Follow the green crosses in the left panel, out to the widest smearing, then drop straight down to the Gaussian triangle. Same metal, same width. Why does one error grow while the other stays away?

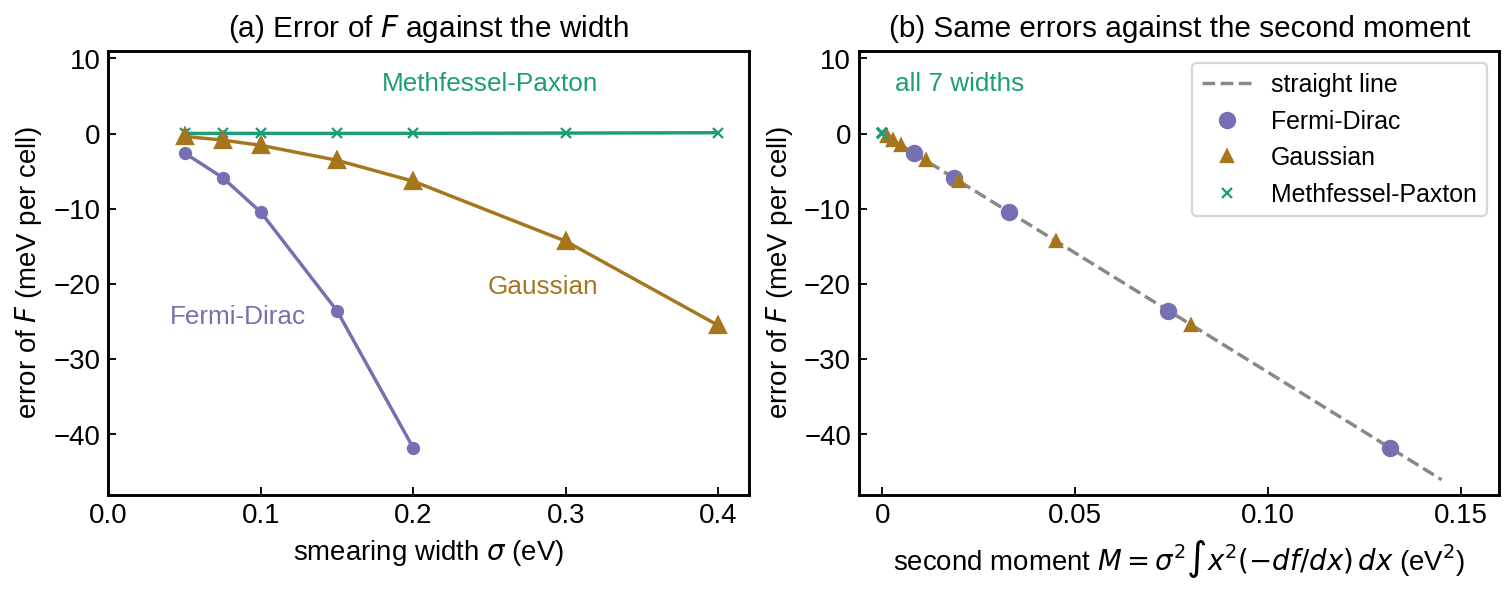

The metal is a one-band tight-binding model on a simple cubic lattice, summed over a dense mesh of k-points. Smearing replaces the sharp edge of the occupation $f$ by a soft one of width $\sigma$. Here $x$ is the energy measured from the Fermi level, in units of $\sigma$. We plot the error of $F = E - \sigma S$, band energy minus the smearing's entropy term.

Now come to the right panel. Blue circles and brown triangles have merged into one line. So the shape of the edge hardly matters here, only its second moment $M$. Softening the edge raises $E$ by $DM/2$, where $D$ is the density of states at the Fermi level, and the entropy term takes away twice that. What remains is $-DM/2$.

So the slope measures the metal. Read the dashed line's drop at $M = 0.10$ eV², double it, divide by 0.10 eV². You should get about 0.64 states per eV and cell.

And where are the green crosses? All seven sit on one spot. Their widths differ, but their $M$ doesn't. For first-order Methfessel-Paxton,

$$-\frac{df}{dx} = \frac{e^{-x^2}}{\sqrt{\pi}}\left(\frac{3}{2} - x^2\right).$$

Since $x^2$ is never negative, its weighted average can vanish only if the weight goes negative somewhere. It does, beyond $|x| \approx 1.2$, and those wings exactly cancel the middle. The price is that some states hold slightly more than a full occupation, and others slightly less than none.

How good is this zero? The reference is the same scheme at a very small width, and it may be off by about 1 meV. Trust the flatness on this scale, not the last fraction of a meV. The $\sigma^2$ error is gone because its coefficient is zero, however wide you make $\sigma$; higher powers remain.

Cost: a run of the calculation behind this took 0.24 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
